# Transmission of a truncated depletion parabola: is there a case small enough to solve by hand?

**Question.** I am modelling electron tunnelling through a Ti contact on n-Ge doped to 10²⁰ cm⁻³. The depletion barrier is a parabola, cut off at the metal. With the same mass on both sides, I have the formula

$$T=\frac{4kp}{(k\,v'+p\,u)^2+(u'-kp\,v)^2},$$

where $k$ and $p$ are the wavevectors in the bulk semiconductor and in the metal. The functions $u$ and $v$ are the even and odd Weber solutions normalised at the depletion edge, and they are evaluated at the metal interface. Is there a minimal case, with elementary steps and actual numbers, that would expose a wrong factor or sign?

---

## Answer

Yes. Take one electron energy, equal to the tunnelling energy $E_{00}$ defined below. The even Weber solution is then a Gaussian, the odd one needs a single integral, and the barrier is described by these two basis functions.

### The model

Let $x$ run from the depletion edge ($x=0$) to the metal interface ($x=W$). Energies are measured from the conduction-band edge in the bulk. The premises are one parabolic band of mass $m$ throughout, normal incidence, full depletion and no image force:

$$V(x)=\begin{cases}0,&x<0\\[2pt] \dfrac{q^2N}{2\varepsilon}\,x^2,&0<x<W\\[4pt] -U,&x>W\end{cases}$$

Here $q$ is the elementary charge, $N$ the donor density and $\varepsilon=\varepsilon_r\varepsilon_0$. The barrier top is $V_b=q^2NW^2/(2\varepsilon)$. Define

$$E_{00}=\frac{\hbar q}{2}\sqrt{\frac{N}{m\varepsilon}},\qquad a=\frac{\hbar}{\sqrt{2mE_{00}}},\qquad \xi=\frac{x}{a}.$$

Then $V=E_{00}\,\xi^2$ inside the barrier, and the Schrödinger equation becomes

$$\frac{d^2\psi}{d\xi^2}=\left(\xi^2-\frac{E}{E_{00}}\right)\psi .$$

### Where the general formula comes from

The normalisation is $u(0)=1,\ u'(0)=0,\ v(0)=0,\ v'(0)=1$, with primes meaning $d/dx$. The Wronskian is constant, so $uv'-u'v=1$.

Send in a wave from the bulk:

- for $x<0$, $\psi=e^{ikx}+r\,e^{-ikx}$
- for $0<x<W$, $\psi=A\,u+B\,v$
- for $x>W$, $\psi=t\,e^{ip(x-W)}$

Equal masses make $\psi$ and $\psi'$ continuous. At the edge, $A=1+r$ and $B=ik(1-r)$. At the metal, $Au+Bv=t$ and $Au'+Bv'=ipt$. Inverting the last pair with the Wronskian gives

$$A=t\,(v'-ipv),\qquad B=t\,(ipu-u').$$

Eliminating $r$ through $2=A+B/(ik)$ leaves

$$t=\frac{2k}{(kv'+pu)+i(u'-kpv)} .$$

The flux ratio $T=(p/k)|t|^2$ is your formula. The Wronskian also gives a sign check:

$$(kv'+pu)^2+(u'-kpv)^2=4kp+(kv'-pu)^2+(u'+kpv)^2 .$$

Hence $T\le 1$, and the last two squares, divided by the whole denominator, give the reflection probability.

### The one-energy case

Set $E=E_{00}$. Then $ka=1$, and the equation is $d^2\psi/d\xi^2=(\xi^2-1)\psi$. Its normalised solutions are

$$u=e^{-\xi^2/2},\qquad \frac{v}{a}=e^{-\xi^2/2}\int_0^{\xi}e^{s^2}\,ds .$$

The second follows from the first by reduction of order. Write

$$\lambda=\frac Wa=\sqrt{\frac{V_b}{E_{00}}},\qquad P=pa=\sqrt{1+\frac{U}{E_{00}}},\qquad F=\int_0^\lambda e^{s^2}ds .$$

At the interface, the four dimensionless entries are

$$u=e^{-\lambda^2/2},\quad au'=-\lambda e^{-\lambda^2/2},\quad \frac va=Fe^{-\lambda^2/2},\quad v'=e^{\lambda^2/2}-\lambda Fe^{-\lambda^2/2}.$$

Put them into the general formula. The cross terms in $\lambda PF$ cancel between the two squares, and

$$\boxed{T=\frac{4P}{e^{\lambda^2}+2P-2\lambda F+e^{-\lambda^2}(P^2+\lambda^2)(1+F^2)}}$$

**Check without a barrier.** For $\lambda\to0$, $F\to0$ and $T\to4P/(1+P)^2$, the transmission of a plain potential step.

### Numbers

For Ge I use $\varepsilon_r=$ 16.2 at 300 K (compiled value, Ioffe Institute). The remaining parameters are assumed: a mass of 0.12 free-electron masses, a barrier top $V_b=$ 0.6 eV, and a metal band bottom at depth $U=$ 2 eV. The transmission is therefore that of the model, not a measured property of a Ti/Ge contact.

| Quantity | Value |
|---|---|
| $E=E_{00}$ | 133 meV |
| $a$ | 1.54 nm |
| $W$ | 3.28 nm |
| $\lambda$ | 2.123 |
| $P$ | 4.002 |
| $F$ | 25.15 |

The electron energy lies below the barrier top. Since $V(a)=E_{00}$, the classically forbidden stretch runs from $x=a$ to $x=W$, a length of 1.73 nm. The boxed result gives

$T=$ 0.1183.

### Comparison with the general statement

At any energy, with $g=E/E_{00}$, the two normalised Weber solutions are

$$u=e^{-\xi^2/2}\,{}_1F_1\!\left(\tfrac{1-g}{4};\tfrac12;\xi^2\right),\qquad v=a\,\xi\,e^{-\xi^2/2}\,{}_1F_1\!\left(\tfrac{3-g}{4};\tfrac32;\xi^2\right).$$

Evaluating these at $g=1$, $x=W$, and restoring dimensions, gives the inputs for your formula:

| Input | Value |
|---|---|
| $k$ | 0.6476 nm⁻¹ |
| $p$ | 2.592 nm⁻¹ |
| $u(W)$ | 0.1051 |
| $u'(W)$ | −0.1445 nm⁻¹ |
| $v(W)$ | 4.081 nm |
| $v'(W)$ | 3.905 |

Three routes can now be set side by side:

| Route | $T$ |
|---|---|
| Boxed closed form | 0.118253 |
| General formula with the Weber functions | 0.118253 |
| Direct solution of the four matching equations | 0.118253 |

The direct solution also gives $|r|^2=$ 0.881747, which adds to $T$ to make 1.

### What the closed form says about the exponent

Let $\lambda\to\infty$ at fixed $\rho=P/\lambda$. L'Hôpital's rule gives $2\lambda Fe^{-\lambda^2}\to1$. Multiplied by $e^{-\lambda^2}$, the denominator of the boxed result therefore tends to $1-1+(1+\rho^2)/4$, so

$$T\sim\frac{16\,\rho\,\lambda}{1+\rho^2}\,e^{-\lambda^2}=\frac{16\,P\lambda^2}{P^2+\lambda^2}\,e^{-V_b/E_{00}} .$$

The first two terms cancel, so the prefactor depends on the odd solution: dropping $v$ would lose it. At the parameters above this leading form gives 0.155, against 0.118 from the full expression. For a numerical check of your code, use the full expression.

The leading form rises above $T=1$ at low barriers, where the full expression stays below it, and the two curves draw together as the barrier grows. Both are plotted against $V_b$ at $E=E_{00}$, with $N=$ 10²⁰ cm⁻³, $\varepsilon_r=$ 16.2, a mass of 0.12 free-electron masses and $U=$ 2 eV held fixed, so that $W$ increases with $V_b$.

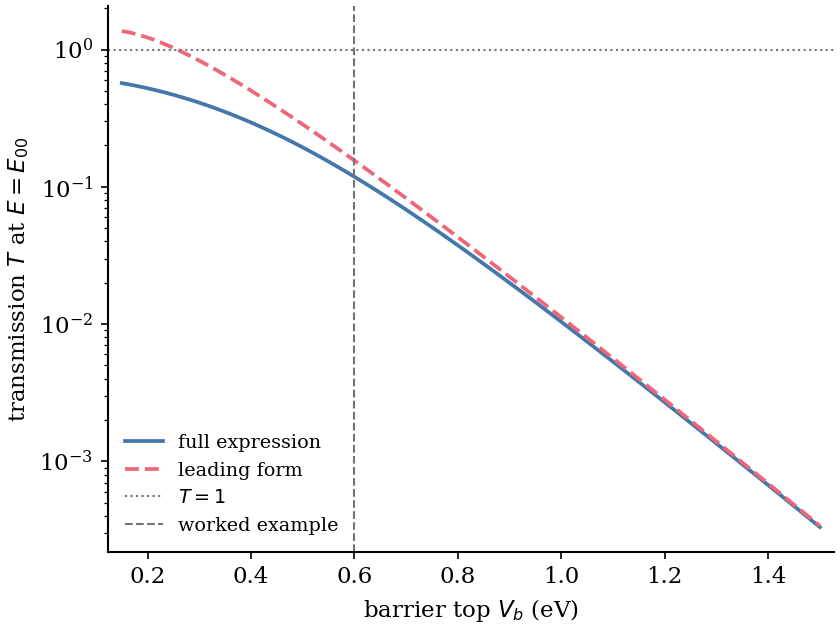

